# The noise factor of an LC oscillator and the shape of its active element

Dear colleague,

The phase noise of your cross-coupled pair contains the factor $1+\gamma$, and the current-voltage curve of the pair enters that noise through the oscillation amplitude alone. The derivation below starts from Kirchhoff's current law and ends with a model oscillator at 5 GHz.

## Premises and conventions

A parallel tank has inductance $L$, capacitance $C$ and loss resistance $R_p$ at temperature $T$. Its voltage is $v$, and $\omega_0=1/\sqrt{LC}$. A memoryless element draws the current $f(v)$ from the tank. I assume the following.

1. The currents $v/R_p$ and $f(v)$ are small compared with the circulating current $\omega_0CA$, where $A$ is the peak amplitude of $v$. The voltage is then nearly sinusoidal, and slow changes follow from averages over one cycle.
2. The steady amplitude $A$ is stable, and noise is treated to first order.
3. The element has $g\equiv-df/dv\ge 0$ along the oscillation. Its noise current is white and Gaussian with one-sided spectral density $4kT\gamma\,g(t)$, where $\gamma$ is constant and $g(t)$ is $g$ evaluated on the oscillation.
4. The resistor contributes an independent white Gaussian current of density $4kT/R_p$.

All current densities are one-sided, per hertz. The phase noise $\mathcal L(\Delta\omega)$ is the one-sided spectral density, per hertz, of the phase-modulated carrier $A\cos(\omega_0t+\theta)$ at offset $\Delta\omega$, divided by the carrier power $A^2/2$.

## Your pair satisfies the noise premise

Let the tank lie between drains 1 and 2, with $v=v_1-v_2$. Each gate connects to the opposite drain. The tail current $I_T$ is constant and noiseless, the common source node has no capacitance, and each drain current depends on its own gate-source voltage alone. The differential current drawn from the tank is

$$f=\frac{I_1-I_2}{2}=I_1-\frac{I_T}{2}.$$

Let $g_1,g_2$ be the two transconductances, $n_1,n_2$ the independent channel noise currents with densities $4kT\gamma g_1$ and $4kT\gamma g_2$, and $\delta v_s$ the change of the source voltage. With gate changes $\mp\delta v/2$, small changes obey

$$\delta I_1=g_1\left(-\tfrac12\delta v-\delta v_s\right)+n_1,\qquad \delta I_2=g_2\left(\tfrac12\delta v-\delta v_s\right)+n_2,\qquad \delta I_1+\delta I_2=0.$$

The sum of the first two equations gives $\delta v_s$. Inserting it into the first gives

$$\delta f=\delta I_1=-\frac{g_1g_2}{g_1+g_2}\,\delta v+\frac{g_2n_1-g_1n_2}{g_1+g_2}.$$

Hence $g=g_1g_2/(g_1+g_2)$. The noise density is

$$4kT\gamma\,\frac{g_2^2g_1+g_1^2g_2}{(g_1+g_2)^2}=4kT\gamma\,\frac{g_1g_2}{g_1+g_2}=4kT\gamma\,g .$$

This is premise 3. When one transistor is off, $g$ and the differential noise both vanish, because the tail fixes the current of the other.

## Equations for amplitude and phase

With $i_n$ the total noise current injected into the tank and $i_L$ the inductor current,

$$C\dot v+\frac{v}{R_p}+i_L+f(v)=i_n,\qquad L\,\dot i_L=v .$$

Define $a$ and $\phi$ by $v=a\cos\phi$ and $u\equiv i_L/(\omega_0C)=a\sin\phi$. Then $\dot u=\omega_0v$ and $\dot v=-\omega_0u+j/C$, where $j=i_n-v/R_p-f(v)$. Since $\dot a=(v\dot v+u\dot u)/a$ and $\dot\phi=(v\dot u-u\dot v)/a^2$,

$$\dot a=\frac{\cos\phi}{C}\,j,\qquad \dot\phi=\omega_0-\frac{\sin\phi}{aC}\,j .$$

Consider first the terms without noise. Their contribution to the phase equation contains the average of $\sin\phi\,[a\cos\phi/R_p+f(a\cos\phi)]$. This integrand is the derivative with respect to $\phi$ of a function of $\cos\phi$, so its integral over a cycle is zero for every $a$. The element therefore leaves the averaged frequency at $\omega_0$, and amplitude fluctuations do not shift it at this order.

The averaged amplitude equation is

$$\dot a=-\frac{1}{2C}\left[\frac{a}{R_p}+I_f(a)\right],\qquad I_f(a)=\frac1\pi\int_0^{2\pi}f(a\cos\phi)\cos\phi\,d\phi .$$

In the steady state $I_f(A)=-A/R_p$: the element supplies the fundamental current that the resistor consumes.

## The step that removes the shape

Integrate $I_f(A)$ by parts, with $\cos\phi=d(\sin\phi)/d\phi$. The boundary term vanishes by periodicity, and the chain rule gives

$$I_f(A)=\frac{A}{\pi}\int_0^{2\pi}f'(A\cos\phi)\sin^2\phi\,d\phi=-2A\,\langle g\sin^2\phi\rangle ,$$

where $\langle\cdot\rangle$ is the average over a cycle. The steady-state condition becomes

$$\boxed{\langle g\sin^2\phi\rangle=\frac{1}{2R_p}}$$

The weight $\sin^2\phi$ is the one with which noise enters the phase, as the next step shows. The amplitude adjusts until this weighted conductance has the value set by the tank, for any curve $f$ that meets the premises.

## From noise current to phase noise

Write $\phi=\omega_0t+\theta$. To first order in the noise, the slow phase obeys

$$\dot\theta=-\frac{\sin\phi}{CA}\,i_n(t).$$

A white current of one-sided density $S(t)$ has the correlation $\langle i_n(t)i_n(t')\rangle=\tfrac12S(t)\,\delta(t-t')$. Over a time $\tau$ of many cycles the phase variance therefore grows as $D\tau$, with

$$D=\frac{\langle S\sin^2\phi\rangle}{2C^2A^2},\qquad S=4kT\left(\frac1{R_p}+\gamma g\right).$$

Since $\langle\sin^2\phi\rangle=1/2$, the resistor contributes $1/(2R_p)$ to the weighted average of $S/(4kT)$. By the boxed condition the element contributes $\gamma/(2R_p)$. Hence

$$D=\frac{kT(1+\gamma)}{R_pC^2A^2}.$$

The phase increments are Gaussian with zero mean, so the time-averaged autocorrelation of the carrier is $\tfrac12A^2e^{-D|\tau|/2}\cos\omega_0\tau$. For $\Delta\omega\ll\omega_0$ the part of its transform centred at $-\omega_0$ can be dropped, which leaves

$$\mathcal L(\Delta\omega)=2\int_0^\infty e^{-D\tau/2}\cos(\Delta\omega\,\tau)\,d\tau=\frac{D}{\Delta\omega^2+D^2/4}.$$

For $D/2\ll\Delta\omega\ll\omega_0$ this becomes

$$\boxed{\mathcal L(\Delta\omega)=\frac{kT\,F}{R_pC^2A^2\,\Delta\omega^2},\qquad F=1+\gamma}$$

At fixed $T$, $\gamma$, $R_p$ and $C$, a change of the curve $f$ acts on $\mathcal L$ through $A$ and leaves $F$ unchanged.

## A model NMOS pair

Take 5 GHz, 300 K and an offset of 1 MHz. The model has an assumed inductance of 1 nH, an assumed tank quality factor $Q=R_p/(\omega_0L)$ of 12, an assumed tail current of 1.6 mA and an assumed $\gamma$ of 0.8. Each transistor follows the square law $I=\tfrac12\beta(V_{GS}-V_T)^2$ above threshold, with assumed $\beta$ of 100 mA/V² and assumed threshold $V_T$ of 0.45 V. The tank values follow as $C=1/(\omega_0^2L)$, or 1.01 pF, and $R_p=Q\omega_0L$, or 377 Ω.

Put $v_s=\sqrt{2I_T/\beta}$ and $y=|v|/v_s$. The difference of the two overdrive voltages has magnitude $|v|$, and the two currents add to $I_T$. Solving these conditions gives

$$|f|=\frac{I_T}{2}\,h(y),\qquad h(y)=m\sqrt{2-m^2},\qquad m=\min(y,1),$$

with $f$ opposite in sign to $v$. For $y\ge1$ one transistor is off and carries no current.

With $x=A/v_s$, the steady-state condition reads

$$\kappa\int_0^{\pi/2}h(x\cos\phi)\cos\phi\,d\phi=x,\qquad \kappa=\frac{2I_TR_p}{\pi v_s}.$$

The ratio $h(y)/y$ equals $\sqrt{2-y^2}$ below $y=1$ and $1/y$ above, so it falls as $y$ grows. The left side divided by $x$ therefore falls with $x$, and the condition has a single positive solution. Below it the averaged $\dot a$ is positive and above it negative, so the amplitude is stable.

The solution is $x$ = 2.09, which gives $A$ = 0.374 V. Two premises can now be checked:

- The gate-drain voltage of each transistor peaks at $A$. This lies below $V_T$, so a conducting transistor stays in saturation.
- The ratio of the largest pair current to the circulating current, $I_T/(2\omega_0CA)$, is 0.0671, and that of the resistor current is $1/Q$, or 0.0833.

Direct integration of the pair's noise over the cycle, without the boxed conductance condition, gives $F$ = 1.800. The formula $1+\gamma$ gives 1.800. The phase noise is then

$$\mathcal L=\frac{kT(1+\gamma)}{R_pC^2A^2\Delta\omega^2},$$

which evaluates to 3.48 × 10⁻¹² per hertz, or -114.6 dBc/Hz. The ratio $D/(2\Delta\omega)$ is 1.09 × 10⁻⁵ and $\Delta\omega/\omega_0$ is 2.00 × 10⁻⁴, so the chosen offset lies in the range used for the final formula.

The transistor parameter $\beta$ is varied in the plot, which shows two conductances of the pair multiplied by $R_p$, at a fixed tail current of 1.6 mA and a fixed tank with $R_p$ = 377 Ω. The conductance at the zero crossing of $v$ rises with $\beta$, while the weighted average $\langle g\sin^2\phi\rangle$, integrated directly over the cycle, stays at $1/(2R_p)$. The noise factor therefore stays at $1+\gamma$.

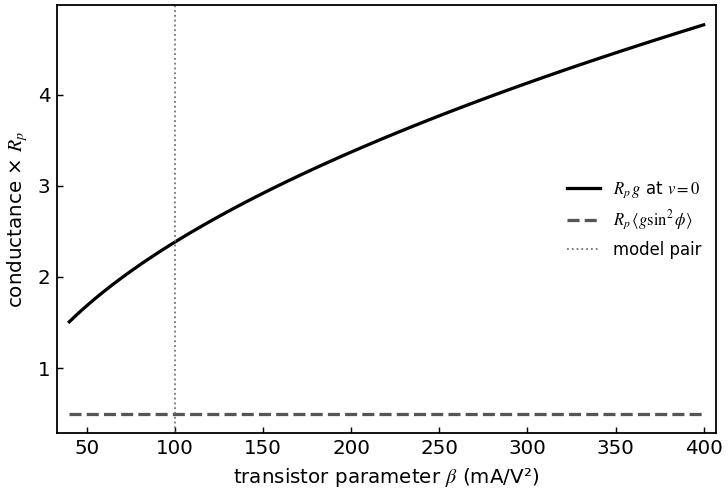

